# Electron screening in the Rutherford cross-section

A positive ion that scatters from a nucleus inside an atom feels a repulsion reduced by the atom's electrons. The five problems below derive the resulting change of the cross-section and apply it to protons scattered from hafnium in a gate dielectric.

**Conventions.** The motion is classical, non-relativistic and elastic. Unless a quantity is marked "lab", it belongs to the centre-of-mass frame: $E$ is the kinetic energy of relative motion before the collision, $\theta$ the scattering angle, $b$ the impact parameter and $\mu$ the reduced mass. For nuclear charges $Z_1e$ and $Z_2e$,

$$k=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\qquad d=\frac{k}{E},\qquad x=\frac{V_1}{E},\qquad u=\sin^2\frac{\theta}{2}.$$

The energy $V_1>0$ is the amount by which screening **lowers** the repulsive potential energy. The cross-section per unit solid angle is $\sigma$, and $\sigma_R$ is its value for the bare Coulomb potential $k/r$ at the same $E$ and $\theta$.

## Problem 1: From a screening function to a constant shift

The electrons of the target atom are modelled by exponential screening,

$$V(r)=\frac{k}{r}e^{-r/a}.$$

Find the constant $V_1$ that describes screening at small $r$, and bound the error of replacing $V$ by $k/r-V_1$. Then choose a radius at which the shifted potential can be joined continuously to zero.

**Solution.** For $t\ge 0$ the exponential obeys $1-t\le e^{-t}\le 1-t+t^2/2$. Put $t=r/a$ and multiply by $k/r$:

$$0\;\le\; V(r)-\left(\frac{k}{r}-\frac{k}{a}\right)\;\le\;\frac{kr}{2a^2}.$$

The constant is therefore

$$V_1=\frac{k}{a},$$

and the error at distance $r$ is at most the fraction $r/(2a)$ of $V_1$.

The shifted potential $k/r-V_1$ vanishes at $R=k/V_1$, which equals $a$ for exponential screening. The model potential for the remaining problems is

$$V_m(r)=\begin{cases}k/r-V_1, & r<R\\ 0, & r\ge R\end{cases}\qquad R=\frac{k}{V_1}.$$

It is continuous, so the momentum does not jump at $r=R$. Problems 2 to 4 use $V_m$ alone and hold for any positive $V_1$, whatever screening function supplied it.

## Problem 2: The deflection angle

Find $\theta$ as a function of $b$ for the potential $V_m$, with $0<b<R$.

**Solution.** Outside $R$ the path is straight. Inside $R$ the constant $-V_1$ exerts no force, so the force is the Coulomb force $k\hat{\mathbf r}/r^2$. There the vector

$$\mathbf A=\mathbf p\times\mathbf L+\mu k\,\hat{\mathbf r}$$

is conserved. To see this, write $\mathbf L=\mu r^2\,\hat{\mathbf r}\times\dot{\hat{\mathbf r}}$, which gives $\hat{\mathbf r}\times\mathbf L=-\mu r^2\dot{\hat{\mathbf r}}$. Since $\mathbf L$ is constant,

$$\frac{d}{dt}(\mathbf p\times\mathbf L)=\frac{k}{r^2}\,\hat{\mathbf r}\times\mathbf L=-\mu k\,\dot{\hat{\mathbf r}},$$

and this cancels the derivative of the second term.

Now compare the entry and exit points on the sphere $r=R$. Equal values of $\mathbf A$ require

$$(\mathbf p_{out}-\mathbf p_{in})\times\mathbf L=-\mu k\,(\hat{\mathbf r}_{out}-\hat{\mathbf r}_{in}).$$

Let the particle arrive along $+x$ at height $y=b$, and define $\alpha$ by $\sin\alpha=b/R$ with $0<\alpha<\pi/2$.

- The entry point has polar angle $\pi-\alpha$.
- The outgoing momentum has polar angle $\theta$ and the same magnitude $p_0$ as the incoming one, because $V_m(R)=0$.
- Conservation of $\mathbf L$ places the exit point at polar angle $\theta+\alpha$.

The momentum difference has length $2p_0\sin(\theta/2)$ and polar angle $\pi/2+\theta/2$. The angular momentum is $-p_0b\,\hat{\mathbf z}$. With $\hat{\mathbf n}=(\cos\frac{\theta}{2},\sin\frac{\theta}{2})$, the two sides become

$$-2p_0^2b\sin\frac{\theta}{2}\,\hat{\mathbf n}=-2\mu k\cos\left(\alpha+\frac{\theta}{2}\right)\hat{\mathbf n}.$$

Insert $p_0^2=2\mu E$ and expand the cosine:

$$2Eb\sin\frac{\theta}{2}=k\left(\cos\alpha\cos\frac{\theta}{2}-\frac{b}{R}\sin\frac{\theta}{2}\right).$$

Because $k/R=V_1$, collecting the sine terms gives

$$\boxed{\tan\frac{\theta}{2}=\frac{k\sqrt{1-b^2/R^2}}{b\,(2E+V_1)}}$$

As $V_1\to0$, $R\to\infty$ and the Rutherford relation $\tan(\theta/2)=k/(2Eb)$ returns. At $b=R$ the deflection is zero, so it joins continuously to the undeflected paths with $b>R$.

## Problem 3: The cross-section

Turn the deflection law into $\sigma/\sigma_R$, and check the result by counting all deflected particles.

**Solution.** Square the deflection law and use $\tan^2(\theta/2)=u/(1-u)$, $k=Ed$ and $R=d/x$:

$$\frac{u}{1-u}=\frac{d^2-x^2b^2}{b^2(2+x)^2}.$$

Solve for $b^2$. The coefficient of $b^2$ is $(2+x)^2u+x^2(1-u)=4(1+x)u+x^2$, so

$$b^2=\frac{d^2(1-u)}{4(1+x)u+x^2}.$$

This falls steadily as $u$ rises from 0 to 1. Each angle between 0 and $\pi$ thus belongs to one impact parameter.

Particles in the ring of area $\pi\,|d(b^2)|$ leave through the solid angle $2\pi\sin\theta\,d\theta=4\pi\,du$. Hence

$$\sigma=\frac14\left|\frac{d(b^2)}{du}\right|=\frac{d^2}{16}\,\frac{(1+x/2)^2}{\left[(1+x)u+x^2/4\right]^2}.$$

The numerator arises from $1+x+x^2/4=(1+x/2)^2$. Setting $x=0$ gives $\sigma_R=d^2/(16u^2)$. Division yields the screening correction:

$$\boxed{\frac{\sigma}{\sigma_R}=\frac{\left(1+\dfrac{V_1}{2E}\right)^2}{\left[1+\dfrac{V_1}{E}+\left(\dfrac{V_1}{2E\sin(\theta/2)}\right)^2\right]^2}}$$

**Check.** Every particle with $b<R$ is deflected and none with $b>R$ is. The integral of $\sigma$ over all directions must therefore be $\pi R^2$. Indeed,

$$4\pi\int_0^1\sigma\,du=\pi\left[b^2(u=0)-b^2(u=1)\right]=\pi\frac{d^2}{x^2}=\pi R^2.$$

## Problem 4: The leading-order form

Expand the correction for small $V_1/E$ at fixed angle. State what "large angle" must mean for the first-order result to suffice.

**Solution.** To second order in $x$, the inverse square of the bracket is

$$\left[1+x+\frac{x^2}{4u}\right]^{-2}=1-2x+3x^2-\frac{x^2}{2u}+\dots$$

Multiplication by $1+x+x^2/4$ gives

$$\frac{\sigma}{\sigma_R}=1-\frac{V_1}{E}+\left(\frac54-\frac{1}{2\sin^2(\theta/2)}\right)\left(\frac{V_1}{E}\right)^2+\dots$$

The first-order correction is $1-V_1/E$ and does not depend on angle. The second-order term contains $x^2/(2u)$, which is smaller than the first-order term by the factor $x/(2u)$. The short form therefore needs two conditions: $V_1/E\ll1$ and $V_1/E\ll 2\sin^2(\theta/2)$. The second one is the meaning of "large angle".

At fixed $x>0$, the bracket in the full formula grows without bound as $\theta\to0$, so $\sigma/\sigma_R\to0$. The bare Coulomb cross-section diverges in that limit, while the screened one stays finite.

## Problem 5: Protons on hafnium in a gate dielectric

Protons of lab energy 100 keV strike a thin gate dielectric that contains hafnium ($Z_2=$ 72, atomic mass 178.49 amu). The detector sits at a lab angle of 90°. Use the potential $V_m$ with $V_1=k/a$ from Problem 1 and an assumed screening length $a=$ 0.07 Å. Assume also that each detected proton scattered once and met the hafnium atom at its full initial energy.

1. Find $\sigma/\sigma_R$.
2. An evaluation with $\sigma_R$ reports a hafnium areal density of 5 × 10¹⁵ cm⁻². Correct it.

**Solution.**

**Step 1: change of frame.** With $m_1$ the proton mass and $m_2$ the hafnium mass, the energy of relative motion is

$$E=\frac{m_2}{m_1+m_2}E_{lab}.$$

This is 99.44 keV. The proton's lab velocity is the sum of its centre-of-mass velocity and the velocity of the centre of mass, whose magnitudes have the ratio $m_2:m_1$. The law of sines in this triangle gives

$$\theta=\theta_{lab}+\arcsin\left(\frac{m_1}{m_2}\sin\theta_{lab}\right),$$

so $\theta=$ 90.32°.

**Step 2: the shift.** The model gives $V_1=k/a=$ 14.8 keV, and hence $V_1/E=$ 0.149.

**Step 3: the correction.** The full formula and its first-order form give

| Expression | $\sigma/\sigma_R$ |
|---|---|
| Full formula | 0.858 |
| $1-V_1/E$ | 0.851 |

The bare cross-section is $\sigma_R=$ 2.69 × 10⁻²¹ cm²/sr in the centre-of-mass frame, and screening lowers it to 2.31 × 10⁻²¹ cm²/sr. The conversion factor from centre-of-mass to lab solid angle depends on the masses and the angle, not on $V_1$. It cancels in the ratio, so the correction applies unchanged to lab cross-sections.

**Step 4: is the shift nearly constant where the proton turns?** At closest approach the radial velocity is zero, and energy conservation reads $E+V_1=k/r+Eb^2/r^2$. Its positive root is

$$r_{min}=\frac{d+\sqrt{d^2+4b^2(1+x)}}{2(1+x)}.$$

With $b$ from Problem 3 this is 0.0109 Å. By the bound of Problem 1, the exponential potential there differs from $k/r-V_1$ by at most 7.8 % of $V_1$.

**Step 5: the areal density.** For $N_p$ incident protons, areal density $N$ and a small detector solid angle $\Delta\Omega$, the number of counts is $N_pN\sigma_{lab}\Delta\Omega$. At fixed counts, $N$ is inversely proportional to the cross-section:

$$N=\frac{N_{reported}}{\sigma/\sigma_R}.$$

The corrected density is 5.83 × 10¹⁵ cm⁻². Using the bare cross-section had underestimated the hafnium content by 14.2 % of its corrected value.

**Step 6: dependence on the assumed length.** Since $V_1=k/a$, a longer screening length means a weaker correction. If $a$ is raised by 10 %, the full formula gives $\sigma/\sigma_R=$ 0.870.

**Step 7: dependence on angle.** At the same $E$ and the original $a$, the full formula gives:

| Centre-of-mass angle | $\sigma/\sigma_R$ |
|---|---|
| 10° | 0.327 |
| 30° | 0.761 |
| 180° | 0.866 |

The first-order form would assign 0.851 to every row. The low value at the smallest angle comes from the term $\left(V_1/(2E\sin(\theta/2))\right)^2$, as derived in Problem 4.

The full formula rises steeply at small angles, crosses the first-order value and then levels off slightly above it. The plot shows both forms of $\sigma/\sigma_R$ against the centre-of-mass angle, with $E=$ 99.44 keV and $a=$ 0.07 Å held fixed.

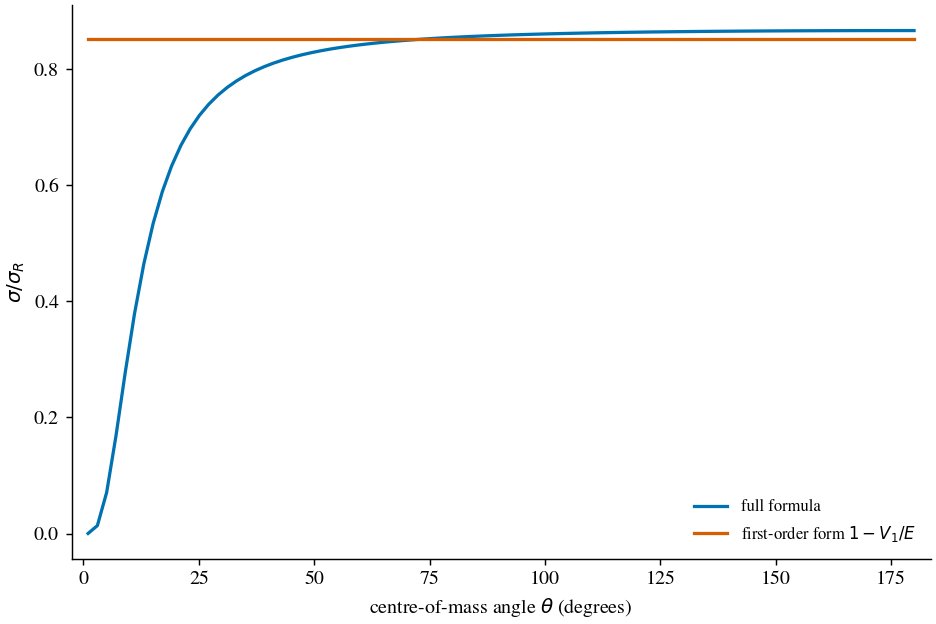

The numerical corrections in this problem are results of the potential $V_m$ with $V_1=k/a$ and the assumed $a$. For another value of $V_1$, the boxed formula of Problem 3 applies with that value inserted.